# Holland's two-polarization model: response of the lattice conductivity to changed conditions

## Question

A model of silicon has the transverse cutoff temperatures $\theta_1=$ 180 K and $\theta_2=$ 210 K and the longitudinal cutoff temperature $\theta_3=$ 570 K. The reference temperature is $T=$ 300 K. For each change below, predict the sign and size of the response of the thermal conductivity $\kappa$ by reasoning, then calculate it. Each change starts from the reference state, and all quantities not named stay fixed.

- (a) The temperature is raised to 400 K.
- (b) $\theta_2$ is raised by 5 K.
- (c) $\theta_1$ is raised by 5 K.
- (d) $\theta_3$ is raised by 5 K.
- (e) The velocity $v_U$ of the upper transverse window is lowered to 1500 m/s, with the spectral weight $1/v_U$.
- (f) The same velocity change is made, with the spectral weight of an isotropic dispersive branch.

## Premises and conventions

The crystal is isotropic and infinite, heat flow follows the relaxation-time approximation, and three scattering rates act:

| Modes | Frequency range | Rate $1/\tau$ |
|---|---|---|
| two transverse branches, lower window | $0<\omega<\omega_1$ | $B_T\,\omega T^4$ |
| two transverse branches, upper window | $\omega_1<\omega<\omega_2$ | $B_U\,\omega^2/\sinh x$ |
| one longitudinal branch | $0<\omega<\omega_3$ | $B_L\,\omega^2T^3$ |

Here $\omega$ is an angular frequency, $x=\hbar\omega/(k_BT)$, $\omega_i=k_B\theta_i/\hbar$ and $x_i=\theta_i/T$. The phase velocity is $v_p=\omega/q$ and the group velocity is $v_g=d\omega/dq$.

The following parameters are assumed:

- velocities $v_T=$ 5900 m/s, $v_U=$ 2000 m/s and $v_L=$ 8500 m/s;
- rate coefficients $B_T=$ 10⁻¹² K$^{-4}$, $B_U=$ 5.5 × 10⁻¹⁸ s and $B_L=$ 2 × 10⁻²⁴ s K$^{-3}$.

All conductivities below are therefore results of the model.

## The result to be used

**Spectral weight.** One isotropic branch has $q^2dq/(2\pi^2)$ modes per volume in $dq$. The angular average of the squared direction cosine is $1/3$, so

$$\kappa_{\text{branch}}=\frac13\int\frac{q^2}{2\pi^2}\,\hbar\omega\,\frac{\partial n}{\partial T}\,v_g^2\,\tau\,dq,\qquad n=\frac{1}{e^x-1}.$$

The heat capacity of a mode is

$$\hbar\omega\frac{\partial n}{\partial T}=k_B\,h(x),\qquad h(x)=\frac{x^2e^x}{(e^x-1)^2}=\left[\frac{x/2}{\sinh(x/2)}\right]^2.$$

With $q=\omega/v_p$ and $dq=d\omega/v_g$ the integral becomes

$$\kappa_{\text{branch}}=\frac{k_B}{6\pi^2}\int\frac{v_g}{v_p^2}\,\omega^2\,\tau\,h(x)\,d\omega .$$

The weight is $v_g/v_p^2$. It reduces to $1/v$ when $v_g=v_p=v$. Holland's form puts a constant $1/v$ into each range. Parts (a) to (e) use that form, with $v_T$, $v_U$ and $v_L$ in the three ranges.

**Three contributions.** Two transverse branches and one longitudinal branch give $\kappa=\kappa_{T0}+\kappa_{TU}+\kappa_L$. With $\Omega=k_BT/\hbar$,

$$\kappa_{T0}=\frac{k_B\Omega^2}{3\pi^2v_TB_TT^4}\int_0^{x_1}x\,h(x)\,dx,$$

$$\kappa_{TU}=\frac{k_B\Omega}{3\pi^2v_UB_U}\int_{x_1}^{x_2}\frac{x^2}{2}\coth\frac x2\,dx,$$

$$\kappa_L=\frac{k_B\Omega}{6\pi^2v_LB_LT^3}\int_0^{x_3}h(x)\,dx .$$

The second line uses $h(x)\sinh x=\tfrac12x^2\coth(x/2)$.

**High-temperature forms.** For $x\to0$, $h\to1$ and $\tfrac12x^2\coth(x/2)\to x$. Hence

$$\kappa_{T0}\to\frac{k_B^3\theta_1^2}{6\pi^2\hbar^2v_TB_TT^4},\qquad
\kappa_{TU}\to\frac{k_B^2(\theta_2^2-\theta_1^2)}{6\pi^2\hbar v_UB_UT},\qquad
\kappa_L\to\frac{k_B^2\theta_3}{6\pi^2\hbar v_LB_LT^3}.$$

The three exponents of $T$ are $-4$, $-1$ and $-3$. These forms supply the estimates.

**Two monotonic factors.** Put $y=x/2$. The factor $y/\sinh y$ falls with $y$, because $\tanh y<y$. The factor $y\coth y$ rises with $y$, because $\sinh 2y>2y$. These two facts fix the direction in which the full integrals depart from the estimates.

**Reference state.** The full integrals at 300 K give

| Contribution | Value in W/(m K) | Share of $\kappa$ in % |
|---|---|---|
| $\kappa_{T0}$ | 2.67 | 1.79 |
| $\kappa_{TU}$ | 112 | 75.1 |
| $\kappa_L$ | 34.5 | 23.1 |
| $\kappa$ | 149 | 100 |

The upper transverse window carries more than half of the heat. A change that acts on this window therefore enters $\kappa$ with the largest share.

## (a) Higher temperature

**Reasoning.** All three high-temperature forms fall with $T$, so $\kappa$ falls. The largest share falls as $1/T$, and the other two fall more steeply. With the shares of the table, the estimate is

$$\frac{\Delta\kappa}{\kappa}\approx\frac{\kappa_{T0}(T/T')^4+\kappa_{TU}(T/T')+\kappa_L(T/T')^3}{\kappa}-1,$$

where $T'$ is the new temperature. This gives −33.4 %.

The corrections have opposite signs. At fixed $\omega$ a higher $T$ lowers $x$, so $h$ rises: $\kappa_{T0}$ falls less than $T^{-4}$ and $\kappa_L$ falls less than $T^{-3}$. The factor $y\coth y$ drops at the same time, so $\kappa_{TU}$ falls more than $1/T$.

**Calculation.**

| Contribution | Ratio from the power law | Ratio from the full integral |
|---|---|---|
| $\kappa_{T0}$ | 0.316 | 0.318 |
| $\kappa_{TU}$ | 0.750 | 0.739 |
| $\kappa_L$ | 0.422 | 0.439 |

The total becomes 98.8 W/(m K), a change of −33.8 %. The total falls by a larger factor than $1/T$ alone would give.

## (b) Higher upper edge $\theta_2$

**Reasoning.** The upper window gains a strip of modes and no other contribution changes, so $\kappa$ rises. With $\delta$ for the shift, the high-temperature form gives

$$\frac{\Delta\kappa_{TU}}{\kappa_{TU}}\approx\frac{\delta(2\theta_2+\delta)}{\theta_2^2-\theta_1^2}.$$

The denominator holds the difference of two squares. A narrow window therefore responds strongly to a small shift of its edge. The estimate is 18.2 % of $\kappa_{TU}$, or 13.6 % of $\kappa$.

The new strip lies at the largest $x$ of the window, where $y\coth y$ is largest. The full response must exceed the estimate for $\kappa_{TU}$.

**Calculation.** The full integral raises $\kappa_{TU}$ by 18.3 % and $\kappa$ by 13.7 %.

## (c) Higher inner edge $\theta_1$

**Reasoning.** This edge belongs to two contributions. A strip of modes leaves the upper window and enters the lower window, so $\kappa_{TU}$ falls and $\kappa_{T0}$ rises. The net sign follows from the ratio of the two spectral contributions at $\omega_1$:

$$\rho=\frac{v_U\,\tau_{\text{lower}}}{v_T\,\tau_{\text{upper}}}=\frac{v_UB_U\,\omega_1}{v_TB_T\,T^4\sinh x_1}.$$

The derivative $\partial\kappa/\partial\theta_1$ has the sign of $\rho-1$. At the reference temperature $\rho=$ 0.00852, so $\kappa$ falls.

The size follows from the high-temperature forms:

$$\Delta\kappa\approx\kappa_{T0}\left[\frac{(\theta_1+\delta)^2}{\theta_1^2}-1\right]-\kappa_{TU}\,\frac{\delta(2\theta_1+\delta)}{\theta_2^2-\theta_1^2}.$$

This is −11.6 % of $\kappa$. The strip removed from the upper window has the smallest $y\coth y$ of that window. The fractional loss of $\kappa_{TU}$ must therefore stay below its estimate of 15.6 %.

**Calculation.** The full integrals lower $\kappa_{TU}$ by 15.5 % and raise $\kappa_{T0}$ by 5.54 %. The net change of $\kappa$ is −11.6 %.

**Sign at other temperatures.** Insert $T=\theta_1/x_1$:

$$\rho=\frac{k_Bv_UB_U}{\hbar v_TB_T\theta_1^3}\,\frac{x_1^4}{\sinh x_1}.$$

The last factor has its maximum where $x_1\coth x_1=4$. The left side of this condition rises steadily from 1, so there is one solution, $x_1=$ 4.00. The largest value of $\rho$ is 0.393, which is below 1. In this model, with the assumed parameters, a small rise of $\theta_1$ lowers $\kappa$ at every temperature.

## (d) Higher longitudinal cutoff $\theta_3$

**Reasoning.** The longitudinal integral gains a strip, so $\kappa$ rises. The range starts at zero frequency, and the high-temperature form is linear in $\theta_3$:

$$\frac{\Delta\kappa_L}{\kappa_L}\approx\frac{\delta}{\theta_3}.$$

This is 0.877 % of $\kappa_L$, or 0.203 % of $\kappa$. The function $h$ falls with $x$, so the new strip contributes less than the average over the range. The estimate is an upper bound for the fractional rise of $\kappa_L$.

**Calculation.** The full integral raises $\kappa_L$ by 0.718 % and $\kappa$ by 0.166 %. The same shift acts 82.7 times as strongly on $\kappa$ when it is applied to $\theta_2$.

## (e) Lower $v_U$ with the weight $1/v_U$

**Reasoning.** In Holland's form $\kappa_{TU}\propto1/v_U$ at fixed edges and fixed $B_U$. A lower velocity raises $\kappa_{TU}$ by the factor $v_U/v_U'$, where $v_U'$ is the new velocity. The weight $1/v$ contains a density of states proportional to $1/v^3$ and a factor $v^2$ from the transport. The density of states wins.

**Calculation.** $\kappa_{TU}$ rises by 33.3 %, and $\kappa$ rises by 25.0 %.

## (f) Lower $v_U$ with the weight of a dispersive branch

**Branch.** Let the transverse branch be continuous and piecewise linear:

$$\omega=v_Tq\quad(q<q_1),\qquad \omega=\omega_1+v_U(q-q_1)\quad(q>q_1),\qquad q_1=\frac{\omega_1}{v_T}.$$

In the upper window $v_g=v_U$, while $v_p=\omega/q$ still carries the steep lower part of the branch. The weight is

$$\frac{v_g}{v_p^2}=\frac{v_Uq^2}{\omega^2}=\frac1{v_U}\left[1-\left(1-\frac{v_U}{v_T}\right)\frac{\omega_1}{\omega}\right]^2 .$$

The square bracket equals $v_g/v_p$ and lies below 1. The dispersive weight is therefore smaller than $1/v_U$ throughout the window.

**Reasoning for the sign.** At fixed $\omega$, $q-q_1=(\omega-\omega_1)/v_U$, and

$$\frac{\partial}{\partial v_U}\left(v_Uq^2\right)=q^2-2q(q-q_1)=q\,(2q_1-q).$$

A lower $v_U$ lowers the weight wherever $q<2q_1$. At the upper edge this condition reads

$$\frac{\theta_2-\theta_1}{\theta_1}\,\frac{v_T}{v_U}<1 .$$

The left side is largest at the lowered velocity, where it is 0.656. The condition holds over the whole window and during the whole change. So $\kappa_{TU}$ falls, opposite to part (e).

**Reasoning for the size.** At the lower edge $q=q_1$ is fixed, and the weight changes by the factor $v_U'/v_U=$ 0.750. At the upper edge the larger $q$ brings the factor to 0.924. Between the edges the factor rises steadily, so the ratio of the new to the old $\kappa_{TU}$ lies between these two values.

The high-temperature integrand $\theta$ gives a closed estimate. With $a=(1-v_U/v_T)\theta_1$, the ratio of the dispersive $\kappa_{TU}$ to Holland's $\kappa_{TU}$ is

$$E=\frac{2}{\theta_2^2-\theta_1^2}\int_{\theta_1}^{\theta_2}\frac{(\theta-a)^2}{\theta}\,d\theta
=1-\frac{4a(\theta_2-\theta_1)-2a^2\ln(\theta_2/\theta_1)}{\theta_2^2-\theta_1^2}.$$

It is $E=$ 0.153 before the change and $E'=$ 0.0980 after it. The estimated ratio of the two dispersive values is $(v_U/v_U')E'/E=$ 0.856.

**Calculation.** The full integral with the dispersive weight gives $\kappa_{TU}=$ 17.1 W/(m K) before the change and 14.7 W/(m K) after it, a ratio of 0.856. The total goes from 54.3 to 51.8 W/(m K), a change of −4.54 %.

**Consequence for the rate coefficient.** Since $\kappa_{TU}\propto1/B_U$, the dispersive weight reproduces Holland's reference value of $\kappa_{TU}$ when $B_U$ is multiplied by 0.153. A value of $B_U$ belongs to the weight with which it was determined.

## Summary of answers

The reference for (a) to (e) is $\kappa$ with the weight $1/v$. The reference for (f) is $\kappa$ with the dispersive weight in the upper window.

| Change | Sign | Estimate of $\Delta\kappa/\kappa$ in % | Full integral in % |
|---|---|---|---|
| (a) $T$ raised | negative | −33.4 | −33.8 |
| (b) $\theta_2$ raised | positive | 13.6 | 13.7 |
| (c) $\theta_1$ raised | negative | −11.6 | −11.6 |
| (d) $\theta_3$ raised | positive | 0.203 | 0.166 |
| (e) $v_U$ lowered, weight $1/v_U$ | positive | 25.0 | 25.0 |
| (f) $v_U$ lowered, weight $v_g/v_p^2$ | negative | −4.54 | −4.54 |

Parts (e) and (f) change the same velocity by the same amount. The opposite signs come from the phase velocity: in (e) it is set equal to $v_U$, while in (f) it follows from the branch.

The plot below shows $\kappa_{TU}$ against $v_U$ for both weights, at $T=$ 300 K with $\theta_1$, $\theta_2$, $v_T$ and $B_U$ held fixed. From the reference velocity to the lowered one, the curve for $1/v_U$ rises while the curve for $v_g/v_p^2$ falls. The two curves meet at $v_U=v_T=$ 5900 m/s, where the branch has no kink and the weights are equal.

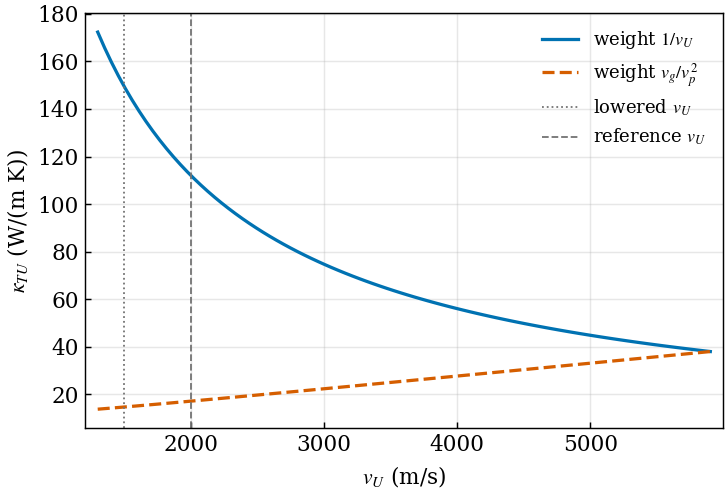

